**On "an electron in a dipole field": conventions and the question.** The electron has charge $-e$ with $e>0$ and mass $m$. The field depends on time alone, $\mathbf E=-\dot{\mathbf A}$, and $\mathbf A$ has zero cycle average. The Hamiltonian is

$$H=\frac{(\mathbf p+e\mathbf A)^2}{2m}+V .$$

The model of the Cl⁻ ion is a delta well $V=-g\,\delta(x)$ with an assumed binding energy $B$ of 3.6 eV. The motion along $y$ is free, with canonical momentum zero and the wave function normalised in a periodic length. The light is circular,

$$\mathbf E=E_0(\cos\omega t,\ \sin\omega t),$$

with $E_0$ = 2 × 10¹¹ V/m and photon energy 20 eV. "Same amplitude" means that the linear field used for comparison is $E_0(\cos\omega t,\,0)$.

Sought is $W$, the cycle average of kinetic energy plus well energy in the dressed ground state. It is built from the velocity $(\mathbf p+e\mathbf A)/m$ and from $V$, so it does not depend on the gauge.

**On "go to the accelerated frame": which way the potential moves.** The quiver path obeys $m\ddot{\boldsymbol\alpha}=-e\mathbf E$, hence $m\dot{\boldsymbol\alpha}=e\mathbf A$. For the circular field

$$\boldsymbol\alpha=\alpha_0(\cos\omega t,\ \sin\omega t),\qquad \alpha_0=\frac{eE_0}{m\omega^2}.$$

Expanding the square gives

$$H=\frac{p^2}{2m}+\dot{\boldsymbol\alpha}\cdot\mathbf p+\frac{m\dot{\boldsymbol\alpha}^2}{2}+V(\mathbf r).$$

Now put

$$\psi(\mathbf r,t)=e^{-iS(t)/\hbar}\,\phi(\mathbf r-\boldsymbol\alpha(t),t),\qquad S(t)=\int_0^t\frac{m\dot{\boldsymbol\alpha}^2}{2}\,dt'.$$

The time derivative of the shift cancels $\dot{\boldsymbol\alpha}\cdot\mathbf p$, and that of the phase cancels $m\dot{\boldsymbol\alpha}^2/2$. What remains is

$$i\hbar\,\partial_t\phi=\left[\frac{p^2}{2m}+V(\mathbf r+\boldsymbol\alpha(t))\right]\phi .$$

The sign is plus because the old position is the new position plus $\boldsymbol\alpha$.

**On "the averaged potential governs the states": what is solved.** The high-frequency premise is that the zeroth Fourier component of $V(\mathbf r+\boldsymbol\alpha)$ is kept and the others are dropped. The well feels $\alpha_x=\alpha_0\cos\omega t$ alone, so for $|x|<\alpha_0$

$$V_0(x)=-\frac{g}{\pi\sqrt{\alpha_0^2-x^2}},$$

and $V_0=0$ outside. Two crossings per cycle, each weighted by the inverse speed, give this form.

In the field-free well, the jump of the slope at $x=0$ fixes the decay constant $\kappa=mg/\hbar^2$, with $B=\hbar^2\kappa^2/2m$. Let $u=x/\alpha_0$, $\lambda=\kappa\alpha_0$ and $\varepsilon=-\hbar^2q^2/(2m\alpha_0^2)$. The stationary equation becomes

$$-\phi''-\frac{2\lambda}{\pi\sqrt{1-u^2}}\,\phi=-q^2\phi ,$$

with the potential term present for $|u|<1$. The Green function of $-d^2/du^2+q^2$ is $e^{-q|u-u'|}/2q$. With $u=\cos\theta$ inside the well,

$$\frac{q}{\lambda}\,\phi(\theta)=\frac1\pi\int_0^\pi e^{-q|\cos\theta-\cos\theta'|}\,\phi(\theta')\,d\theta'.$$

The ground state has no node, so it belongs to the largest eigenvalue $\mu(q)$ of this positive kernel. The condition is $q=\lambda\mu(q)$, and therefore $\varepsilon=-B\mu^2$. The kernel is below 1 except at $\theta'=\theta$ and $\theta'=-\theta$ modulo $2\pi$, so $\mu<1$ and the averaged well binds more weakly than the bare one.

For the model, $\alpha_0$ = 0.381 Å and $\lambda$ = 0.370. Iteration gives $q$ = 0.296 and $\varepsilon$ = −2.30 eV.

The change of $\varepsilon$ with the quiver amplitude is also needed. Since $\lambda$ is proportional to $\alpha_0$, differentiating $q=\lambda\mu(q)$ and $\varepsilon=-B\mu^2$ gives

$$\alpha_0\frac{d\varepsilon}{d\alpha_0}=\frac{2\varepsilon\lambda\mu'(q)}{1-\lambda\mu'(q)},$$

which is 0.796 eV in the model.

**On "restore the removed energy": a WRONG attempt.** *This calculation is wrong and its answer must not be used.*

The product of the quiver velocity and the momentum in the accelerated frame contributes $\alpha_0\,d\varepsilon/d\alpha_0$, as derived below. The phase has removed the ponderomotive energy, so it is added back:

$$W=\varepsilon+\alpha_0\frac{d\varepsilon}{d\alpha_0}+U_p,\qquad U_p=\frac{e^2E_0^2}{4m\omega^2}.$$

With $U_p$ = 1.90 eV this gives $W$ = 0.401 eV. *Wrong answer.*

**The symptom.** Switch the well off. An electron without drift then runs on a circle of radius $\alpha_0$ at the constant speed $\omega\alpha_0=eE_0/(m\omega)$. Its kinetic energy is

$$\frac{m(\omega\alpha_0)^2}{2}=\frac{e^2E_0^2}{2m\omega^2},$$

which is 3.81 eV. The attempt assigns it 1.90 eV. A constant speed leaves no cycle average that could supply the missing factor 2.

**The faulty line.** It is $U_p=e^2E_0^2/(4m\omega^2)$. The 4 contains the average $\overline{\sin^2\omega t}=1/2$ of a single oscillating velocity component. Circular light of amplitude $E_0$ has two such components, and $\sin^2\omega t+\cos^2\omega t=1$.

The quiver energy $m\dot{\boldsymbol\alpha}^2/2$ is plotted over one cycle for circular and linear light of the same amplitude $E_0$ = 2 × 10¹¹ V/m, at a photon energy of 20 eV. For circular light it stays at 3.81 eV, while for linear light it swings between zero and that value and averages to 1.90 eV.

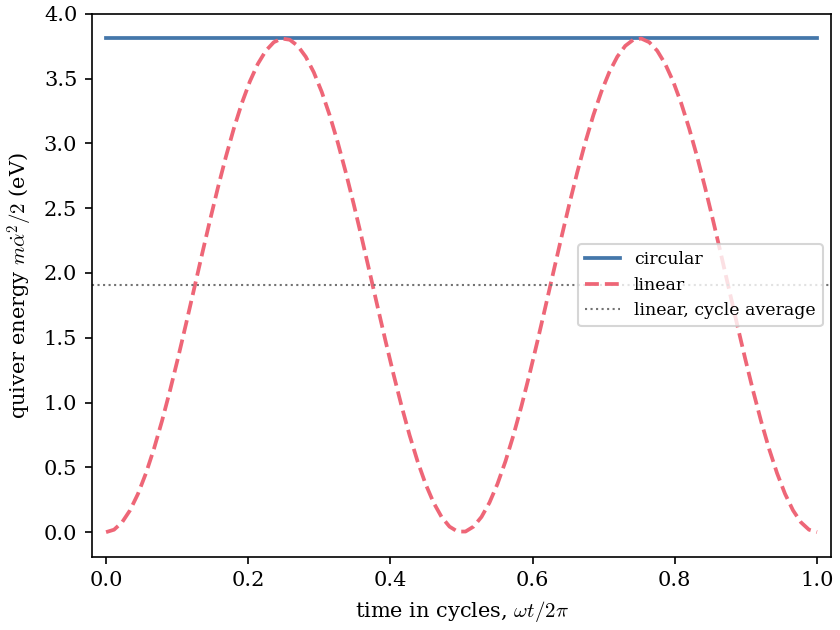

**The mended derivation.** The translation commutes with $\mathbf p$. In the state $\psi$ the mean kinetic energy is therefore

$$\left\langle\frac{(\mathbf p+m\dot{\boldsymbol\alpha})^2}{2m}\right\rangle_\phi=\frac{\langle p^2\rangle_\phi}{2m}+\dot{\boldsymbol\alpha}\cdot\langle\mathbf p\rangle_\phi+\frac{m\dot{\boldsymbol\alpha}^2}{2}.$$

The averages are taken to leading order at high frequency with $\alpha_0$ fixed. The first term and the well energy then average together to $\varepsilon$, with $\phi$ stationary in $V_0$.

In the middle term the oscillating part of the potential must be kept: it gives $\langle\mathbf p\rangle_\phi$ a ripple of order $1/\omega$, while $\dot{\boldsymbol\alpha}$ is of order $\omega$. With $d\langle\mathbf p\rangle_\phi/dt=-\langle\nabla V(\mathbf r+\boldsymbol\alpha)\rangle_\phi$, integration by parts over a cycle gives

$$\overline{\dot{\boldsymbol\alpha}\cdot\langle\mathbf p\rangle_\phi}=\overline{\boldsymbol\alpha\cdot\langle\nabla V(\mathbf r+\boldsymbol\alpha)\rangle_\phi}=\alpha_0\left\langle\frac{\partial V_0}{\partial\alpha_0}\right\rangle_\phi=\alpha_0\frac{d\varepsilon}{d\alpha_0}.$$

The last step is the Hellmann–Feynman theorem for the stationary state $\phi$. Hence

$$W=\varepsilon+\alpha_0\frac{d\varepsilon}{d\alpha_0}+\overline{\frac{m\dot{\boldsymbol\alpha}^2}{2}} .$$

The last term is the ponderomotive energy for either polarisation:

| Field of amplitude $E_0$ | $m\dot{\boldsymbol\alpha}^2/2$ | Cycle average $U_p$ |
|---|---|---|
| linear | $\dfrac{e^2E_0^2}{2m\omega^2}\sin^2\omega t$ | $\dfrac{e^2E_0^2}{4m\omega^2}$ |
| circular | $\dfrac{e^2E_0^2}{2m\omega^2}$ | $\dfrac{e^2E_0^2}{2m\omega^2}$ |

For the circular field the result is

$$\boxed{W=\varepsilon+\alpha_0\frac{d\varepsilon}{d\alpha_0}+\frac{e^2E_0^2}{2m\omega^2}}$$

With $U_p$ = 3.81 eV the model gives $W$ = 2.31 eV.

**On "plus a phase": what the phase contains.** For linear light

$$S(t)=U_p\left(t-\frac{\sin2\omega t}{2\omega}\right).$$

Removing $U_pt$ alone would leave the term $-U_p\cos2\omega t$ in the Hamiltonian. It is independent of position and changes the phase of $\phi$, not its density. For circular light $S=U_pt$, with no ripple.

**On "the same light": amplitude or intensity.** Both rows of the table follow from

$$U_p=\frac{e^2\,\overline{\mathbf E^2}}{2m\omega^2}.$$

A plane wave in vacuum has intensity $\varepsilon_0c\,\overline{\mathbf E^2}$, where $\varepsilon_0$ is the vacuum permittivity. At equal intensity the two polarisations thus share one $U_p$. At equal amplitude the circular wave carries twice the intensity and has twice the $U_p$.

**The size of the error.** The wrong $W$ is too low by $e^2E_0^2/(4m\omega^2)$, which is 1.90 eV in the model, or half of the correct $U_p$.

The sign of $W$ does not decide whether the electron is bound. A free electron without drift has $W=U_p$, and the dressed state lies below it by $-\varepsilon-\alpha_0\,d\varepsilon/d\alpha_0$ = 1.50 eV. The term $U_p$ cancels in this difference, so a check of the difference alone would not reveal the slip.